# Elliptic drive-in of a fixed donor dose: a model with two basis functions

## 1. Premises

Let $C(x,t)$ be the concentration of donors at depth $x$ in a wafer, a time $t$ after the start of an anneal. The results rest on four premises.

1. The wafer is laterally uniform and fills the half-space $x\ge 0$.
2. All donors are mobile, none is created or lost, and their flux towards greater depth is $J=-D\,\partial_x C$.
3. The diffusivity is $D=kC^2$ at every concentration down to zero. The anneal is isothermal, and $k$ is a positive constant.
4. A cap makes the surface reflecting, $J(0,t)=0$, and the flux also vanishes at great depth.

Conservation of donors, $\partial_t C=-\partial_x J$, then reads

$$\partial_t C=\partial_x\left(kC^2\,\partial_x C\right)=\frac{k}{3}\,\partial_x^2\left(C^3\right). \tag{1}$$

No flux passes either boundary, so the dose per area,

$$Q=\int_0^\infty C\,dx ,$$

is constant in time. We take it to be finite and greater than zero.

> **Predict.** A dose starts in a layer of zero thickness at the surface. With which powers of $t$ and $Q$ does its width grow? Use dimensions, without solving the equation.

Write $C=Qf$, so that $f$ has unit integral over depth. The equation for $f$ contains $k$ and $Q$ in the single combination $kQ^2$, whose dimension is length to the fourth power per time. A layer of zero thickness brings no length of its own. The width must therefore be a numerical multiple of $(kQ^2t)^{1/4}$: it grows as the fourth root of the time and the square root of the dose. The multiple and the shape of the profile remain to be found.

## 2. The variable to expand

The right side of (1) is cubic in $C$. A small set of basis functions reduces the equation, without truncation, to equations for their amplitudes if the right side, applied to any combination of them, gives another combination of the same set.

> **Predict.** Take the local diffusivity $u=kC^2$ as the unknown. Of what degree in $u$ is the new equation?

Since $\partial_x u=2kC\,\partial_x C$, the flux is

$$J=-\tfrac12\,C\,\partial_x u . \tag{2}$$

Conservation gives $\partial_t C=\tfrac12\left(C\,\partial_x^2u+\partial_x C\,\partial_x u\right)$. Multiply this by $2kC$. The left side becomes $\partial_t u$, the first term on the right becomes $u\,\partial_x^2u$, and in the second term $kC\,\partial_x C=\tfrac12\partial_x u$. Wherever $C>0$,

$$\partial_t u=u\,\partial_x^2u+\tfrac12\left(\partial_x u\right)^2 . \tag{3}$$

The equation is quadratic in $u$, each term on the right carries two derivatives, and $k$ has dropped out.

## 3. The smallest basis

> **Predict.** Can a single fixed function of depth with a changing amplitude, $u=a(t)\,g(x)$, describe the drive-in?

It cannot. The dose would be $\sqrt{a/k}\int_0^\infty\sqrt{g}\,dx$, and a fixed dose forces $a$ to be constant. The profile is then stationary, so $J$ is the same at every depth, and the reflecting surface makes it zero. Because $J=-(k/3)\,\partial_x(C^3)$, the concentration is uniform. A uniform concentration in a half-space has a dose that is zero or infinite, against our premise. At least two basis functions are needed.

> **Predict.** Try a polynomial in $x$ for $u$ in the doped layer. What is the highest degree that equation (3) allows?

Let the leading term be $c\,x^n$ with $n\ge1$. The right side of (3) then has the leading term

$$c^2\left[n(n-1)+\tfrac12n^2\right]x^{2n-2}=\tfrac12\,n(3n-2)\,c^2\,x^{2n-2},$$

whose coefficient is not zero. The left side has degree $n$ at most. Hence $2n-2\le n$, that is, $n\le2$.

Of the three functions $1$, $x$ and $x^2$, the cap removes one. With donors present at the surface, equation (2) and $J(0,t)=0$ require $\partial_x u=0$ there, so the term in $x$ is absent. The model has the two basis functions $1$ and $x^2$:

$$u(x,t)=\begin{cases}a(t)-b(t)\,x^2, & x<x_f,\\ 0, & x\ge x_f,\end{cases}\qquad x_f=\sqrt{a/b}. \tag{4}$$

The amplitude $a$ is the diffusivity at the surface. The amplitude $b$ is a rate, and it must be positive for the dose to be finite. The depth $x_f$ at which the parabola reaches zero is called the front. By the argument against a single function, no smaller basis exists.

## 4. The two amplitudes in closed form

> **Predict.** Put (4) into (3). One of the two amplitudes obeys an equation that does not contain the other. Which one?

Behind the front, $\partial_x u=-2bx$ and $\partial_x^2u=-2b$. With a dot for the time derivative, equation (3) becomes

$$\dot a-\dot b\,x^2=-2b\left(a-bx^2\right)+2b^2x^2=-2ab+4b^2x^2 .$$

No power of $x$ outside the basis has appeared, so nothing has to be discarded. Equating the coefficients of $1$ and $x^2$ gives

$$\dot a=-2ab,\qquad \dot b=-4b^2 . \tag{5}$$

The equation for $b$ stands alone. It says that $1/b$ increases at the constant rate 4. Let $a_0$ and $b_0$ be the values at $t=0$, and define

$$t_0=\frac{1}{4b_0},\qquad \tau=t+t_0 .$$

We call $\tau$ the age of the profile; the starting profile has the age $t_0$. Then $b=1/(4\tau)$, and the first equation of (5) becomes $\dot a/a=-1/(2\tau)$. The solution is

$$b=\frac{1}{4\tau},\qquad a=a_0\sqrt{\frac{t_0}{\tau}} . \tag{6}$$

## 5. From the amplitudes to the ellipse

> **Predict.** The diffusivity is a parabola in depth. What curve is the concentration?

Taking $C=\sqrt{u/k}$ gives, for $x<x_f$,

$$C=C_s\sqrt{1-\frac{x^2}{x_f^2}},\qquad C_s=\sqrt{a/k}. \tag{7}$$

This is $(C/C_s)^2+(x/x_f)^2=1$ with $C$ and $x$ non-negative: a quarter ellipse whose semi-axes are the surface concentration $C_s$ and the front depth $x_f$. The concentration falls to half its surface value at the depth $\tfrac{\sqrt3}{2}x_f$.

Equation (3) was derived for $C>0$, so the junction between the ellipse and the undoped region needs its own check.

> **Predict.** The slope of the ellipse diverges at the front. Does the flux diverge there, stay finite, or vanish?

Equations (2) and (4) give

$$J=b\,x\,C .$$

The flux vanishes at the surface because $x=0$, and at the front because $C=0$. There the vanishing of the diffusivity outweighs the divergence of the slope. Both $C$ and $J$ are continuous across the front, which is therefore neither a source nor a sink. The conservation law holds in integral form on every interval of depth, including those that contain the front.

The front also moves with the donors just behind it. Their mean velocity is $J/C=bx$, which tends to $bx_f$. From $x_f=\sqrt{a/b}$ and (5),

$$\dot x_f=\frac{x_f}{2}\left(\frac{\dot a}{a}-\frac{\dot b}{b}\right)=\frac{x_f}{2}\,(-2b+4b)=b\,x_f ,$$

and the two velocities agree.

> **Predict.** Which combination of $a$ and $b$ must the equations (5) leave unchanged?

It is the combination that measures the dose. The area of a quarter ellipse is $\pi/4$ times the product of its semi-axes, so

$$Q=\frac{\pi}{4}\,C_s\,x_f=\frac{\pi a}{4\sqrt{kb}} . \tag{8}$$

The logarithmic derivative of $a/\sqrt b$ is $-2b+2b=0$, as required.

Equation (8) with $b=1/(4\tau)$ gives $a=(2Q/\pi)\sqrt{k/\tau}$. Then $x_f^2=a/b=4a\tau=(8Q/\pi)\sqrt{k\tau}$, and the semi-axes of the ellipse (7) are

$$\boxed{\;x_f=\sqrt{\frac{8Q}{\pi}}\,(k\tau)^{1/4},\qquad C_s=\frac{4Q}{\pi x_f}=\sqrt{\frac{2Q}{\pi}}\,(k\tau)^{-1/4}\;} \tag{9}$$

In terms of the present surface diffusivity $D_s=a=kC_s^2$, the front lies at $x_f=2\sqrt{D_s\tau}$.

If the starting ellipse has the depth $x_0$, equation (9) at $t=0$ fixes its age, and the fourth power of the depth grows linearly in time:

$$t_0=\frac{\pi^2x_0^4}{64\,kQ^2},\qquad x_f^4=x_0^4+\frac{64\,kQ^2}{\pi^2}\,t . \tag{10}$$

A dose placed at the surface is the limit $x_0\to0$, in which $t_0\to0$ and $\tau=t$. We call this the point-source solution and write its front depth as

$$x_p=\sqrt{\frac{8Q}{\pi}}\,(kt)^{1/4}. \tag{11}$$

It has the powers of $Q$ and $t$ predicted in section 1, and the numerical multiple is $\sqrt{8/\pi}$.

## 6. Numbers for a model of phosphorus in germanium

A shallow phosphorus implant in germanium, of dose $Q$ = 10¹⁵ cm⁻², is annealed at 600 °C under a cap. We adopt the premises of section 1 as a model of this anneal, in which the temperature enters through the value of $k$. We assume a diffusivity of 10⁻¹⁴ cm²/s at an assumed reference concentration of 10¹⁹ cm⁻³. We also assume that the implant starts as a quarter ellipse of depth $x_0$ = 50 nm. The numbers that follow rest on these assumed parameters and belong to the model, not to the material.

Dividing the diffusivity by the square of the reference concentration gives $k$ = 1.00 × 10⁻⁵² cm⁸/s. The starting values are:

- surface concentration, $4Q/(\pi x_0)$ = 2.55 × 10²⁰ cm⁻³;
- first amplitude, $a_0=kC_s^2$ = 6.48 × 10⁻¹² cm²/s;
- second amplitude, $b_0=a_0/x_0^2$ = 0.259 s⁻¹;
- starting age, $t_0=1/(4b_0)$ = 0.964 s.

> **Predict.** After 60 s, does the front lie within one percent of the point-source depth (11), which ignores the starting depth?

The table follows the amplitudes by (6) and forms $x_f=\sqrt{a/b}$ and $C_s=\sqrt{a/k}$ from them. The last column is equation (11).

| $t$ (s) | $a$ (cm²/s) | $b$ (s⁻¹) | $C_s$ (cm⁻³) | $x_f$ (nm) | $x_p$ (nm) |
|---|---|---|---|---|---|
| 0 | 6.48 × 10⁻¹² | 0.259 | 2.55 × 10²⁰ | 50 | 0 |
| 1 | 4.54 × 10⁻¹² | 0.127 | 2.13 × 10²⁰ | 59.7 | 50.5 |
| 15 | 1.59 × 10⁻¹² | 0.0157 | 1.26 × 10²⁰ | 101 | 99.3 |
| 60 | 8.15 × 10⁻¹³ | 0.00410 | 9.03 × 10¹⁹ | 141 | 140 |
| 960 | 2.05 × 10⁻¹³ | 2.60 × 10⁻⁴ | 4.53 × 10¹⁹ | 281 | 281 |

The ratio of the two depths follows from (9) and (11). The fourth root is concave and lies below its tangent, so

$$\frac{x_f}{x_p}=\left(1+\frac{t_0}{t}\right)^{1/4}\le 1+\frac{t_0}{4t}.$$

At 1 s the front is deeper than the point-source value by 18.4 %. At 60 s the excess is 0.399 %, under the bound of 0.402 % and so within one percent.

Compared with the point-source solution, the implant of starting depth $x_0$ = 50 nm is deeper and has a lower surface concentration after 1 s, but after 60 s the two profiles almost coincide. The figure shows these quarter ellipses and the starting one, all with $k$ = 1.00 × 10⁻⁵² cm⁸/s and the same area $Q$ = 10¹⁵ cm⁻². The point-source profile at 1 s lies close to the starting ellipse because the latter has nearly that age, $t_0$ = 0.964 s.

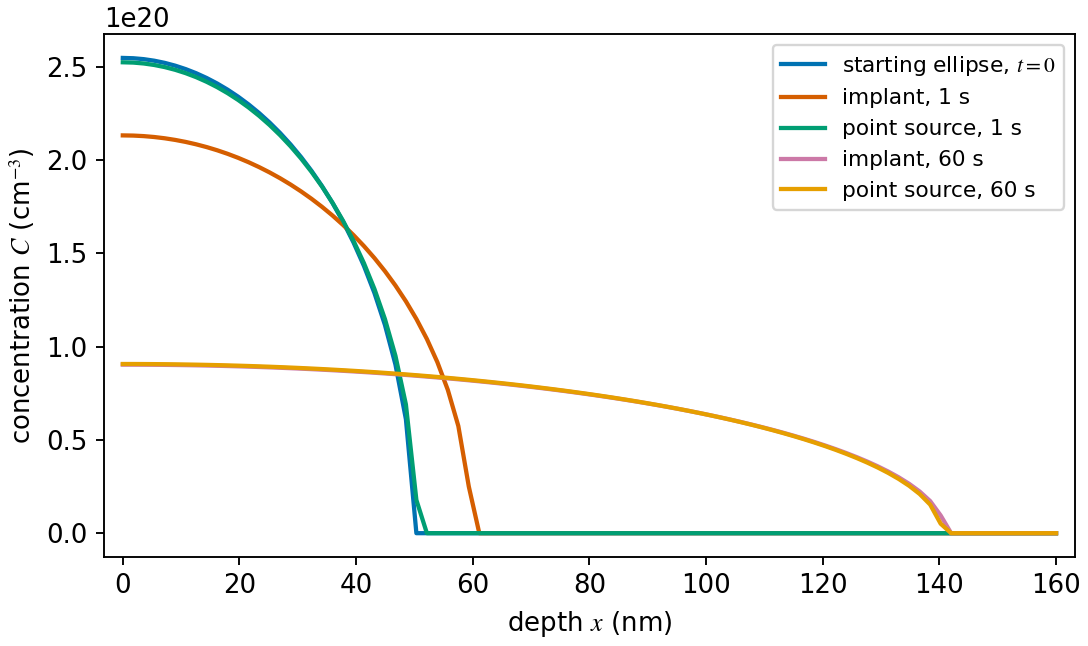

The last two rows differ by a factor of 16 in time. The front advances by a factor of 1.993, and the surface concentration falls by the same factor. This is less than 2 because the age $t+t_0$ grows by less than a factor of 16.

> **Predict.** Double the dose of a point source and keep the time. What happens to the depth and to the surface concentration?

By (9) with $\tau=t$, each grows by $\sqrt2$. At 60 s the point-source front moves from 140 nm to 199 nm. With a constant diffusivity the equation would be linear, and doubling the dose would double the concentration at every depth without changing the width.

> **Predict.** Return to the original dose and starting depth. The front is to be driven to 200 nm. Which of the two results, the anneal time and the final surface concentration, depends on the assumed $k$?

Equation (10) gives the time $\pi^2(x_f^4-x_0^4)/(64kQ^2)$ = 246 s, which is inversely proportional to $k$. Equation (8) gives $C_s$ = 6.37 × 10¹⁹ cm⁻³, which does not contain $k$. At fixed dose, choosing the depth of the ellipse fixes its surface concentration.

## 7. Comparison with a general power law

Replace premise 3 by $D=k_mC^m$, with constants $m>0$ and $k_m>0$, and keep the other premises.

> **Predict.** Do the two basis functions still suffice? Is the profile still an ellipse?

Put $u=k_mC^m$. The flux is $J=-(C/m)\,\partial_x u$, and the steps of section 2 give

$$\partial_t u=u\,\partial_x^2u+\frac1m\left(\partial_x u\right)^2 .$$

Inserting $u=a-bx^2$ again produces the functions $1$ and $x^2$ and no others:

$$\dot a=-2ab,\qquad \dot b=-\frac{2(m+2)}{m}\,b^2 .$$

With the age $\tau$ counted from the time at which $1/b$ extrapolates to zero, the solution is

$$b=\frac{m}{2(m+2)\,\tau},\qquad a\propto\tau^{-m/(m+2)} .$$

The flux $J=(2b/m)\,xC$ vanishes at the surface and at the front, so the check of section 5 carries over. The concentration behind the front is

$$C=C_s\left(1-\frac{x^2}{x_f^2}\right)^{1/m},\qquad x_f^2=\frac{2(m+2)}{m}\,D_s\tau , \tag{12}$$

with $D_s=k_mC_s^m$. The dose is $Q=I_mC_sx_f$, where Euler's beta integral gives

$$I_m=\int_0^1\left(1-s^2\right)^{1/m}ds=\frac{\sqrt\pi\;\Gamma(1+1/m)}{2\,\Gamma(3/2+1/m)} .$$

Eliminating $C_s$ from (12) yields the general statement

$$x_f^{\,m+2}=\frac{2(m+2)}{m}\,k_m\tau\left(\frac{Q}{I_m}\right)^{m}. \tag{13}$$

| $m$ | Shape of $C$ | $I_m$ | Growth of $x_f$ | Factor in age that doubles $x_f$ |
|---|---|---|---|---|
| 1 | parabola | 0.667 | $\tau^{1/3}$ | 8 |
| 2 | quarter ellipse | 0.785 | $\tau^{1/4}$ | 16 |
| 3 | cube root of a parabola | 0.841 | $\tau^{1/5}$ | 32 |

For $m=2$ we have $I_2=\pi/4$, and (13) becomes $x_f^4=64kQ^2\tau/\pi^2$, in agreement with (9). The two basis functions serve for every positive $m$. The ellipse requires $C^2$ to be linear in $x^2$, which by (12) singles out $m=2$.

> **Predict.** What becomes of the front as $m\to0$ at fixed $D_s$ and $\tau$?

By (12) it recedes to infinite depth, while

$$\ln\frac{C}{C_s}=\frac1m\ln\left(1-\frac{m\,x^2}{2(m+2)D_s\tau}\right)\longrightarrow-\frac{x^2}{4D_s\tau}.$$

The profile becomes the Gaussian of a drive-in with the constant diffusivity $D_s$.

## 8. Comparison with a general starting profile

Return to $D=kC^2$, and let the starting profile be any bounded, non-negative function of dose $Q$. Suppose that the profile falls off fast enough with depth for the following integrals to converge and for their boundary terms at infinity to vanish. Measure the spread by the root-mean-square depth $\sigma$, taken from the surface:

$$\sigma^2=\frac1Q\int_0^\infty x^2C\,dx .$$

Multiply (1) by $x^2$ and integrate twice by parts. The boundary terms at the surface carry a factor $x$ or $x^2$ and vanish, which leaves

$$\frac{d\sigma^2}{dt}=\frac{2k}{3Q}\int_0^\infty C^3dx,\qquad \frac{d\sigma^4}{dt}=\frac{4k\sigma^2}{3Q}\int_0^\infty C^3dx . \tag{14}$$

For the ellipse, the integrals $\int_0^1s^2\sqrt{1-s^2}\,ds=\pi/16$ and $\int_0^1(1-s^2)^{3/2}ds=3\pi/16$ give

$$\sigma=\frac{x_f}{2},\qquad \int_0^\infty C^3dx=\frac{3Q^3}{\pi^2\sigma^2},\qquad \frac{d\sigma^4}{dt}=\frac{4kQ^2}{\pi^2}.$$

The last result is (10) again, now obtained from the moment equation.

> **Predict.** Another profile has the same dose and the same $\sigma$ as an ellipse. Does it spread faster or more slowly, or does the answer depend on its shape?

Call the profile $C$ and the matching ellipse $E$, with semi-axes $C_s$ and $x_f=2\sigma$. At each depth,

$$C^3-E^3=3E^2(C-E)+(C-E)^2(C+2E). \tag{15}$$

The last term is non-negative. To treat the other, continue the parabola $P=C_s^2(1-x^2/x_f^2)$ to all depths. It is a combination of the two basis functions $1$ and $x^2$. Because $C$ and $E$ share their dose and their second moment, $\int_0^\infty P\,(C-E)\,dx=0$.

Behind the front of the ellipse, $E^2=P$. Beyond it, $E^2=0\ge P$ and $C-E=C\ge0$. Thus $E^2(C-E)\ge P\,(C-E)$ at every depth, and the first term on the right of (15) has a non-negative integral too. It follows that $\int C^3dx\ge\int E^3dx$, with equality when $C=E$ and in no other case. By (14), every other shape spreads faster than the ellipse.

The ratio of its rate $d\sigma^4/dt$ to that of the ellipse is

$$\rho=\frac{\pi^2\sigma^2}{3Q^3}\int_0^\infty C^3dx\;\ge\;1 .$$

The table gives the initial value of $\rho$ for four starting shapes, each with a length parameter $L$ that cancels.

| Starting shape | $\sigma^2$ | $\rho$ | Value |
|---|---|---|---|
| quarter ellipse of depth $L$ | $L^2/4$ | 1 | 1 |
| box of depth $L$ | $L^2/3$ | $\pi^2/9$ | 1.10 |
| half-Gaussian, $e^{-x^2/(2L^2)}$ | $L^2$ | $2\pi/(3\sqrt3)$ | 1.21 |
| exponential, $e^{-x/L}$ | $2L^2$ | $2\pi^2/9$ | 2.19 |

The inequality holds at every instant, so it can be integrated from the starting value $\sigma_0$:

$$\sigma^4(t)\ge\sigma_0^4+\frac{4kQ^2}{\pi^2}\,t . \tag{16}$$

In the model of section 6, any implant with the same dose and with $\sigma_0$ = 25 nm reaches a root-mean-square depth of at least 70.5 nm after 60 s. The solution with two basis functions attains this bound.

> **Predict.** Does a box or a half-Gaussian keep its shape during a long anneal?

Reflect the profile evenly about $x=0$. Equation (1) then becomes the porous-medium equation with exponent 3 on the whole line. The convergence theorem for that equation states that a solution with non-negative, integrable starting values approaches the point-source solution $C_p$ of the same dose, in the sense that

$$\int_0^\infty\left|C-C_p\right|dx\longrightarrow0\qquad\text{as }t\to\infty .$$

The box and the half-Gaussian meet these conditions, so both lose their shape. Under the premises of section 1, the quarter ellipse with $x_f=\sqrt{8Q/\pi}\,(kt)^{1/4}$ and $C_s=4Q/(\pi x_f)$ is the solution for a dose placed at the surface, and it is the long-time limit for every other starting profile of that dose.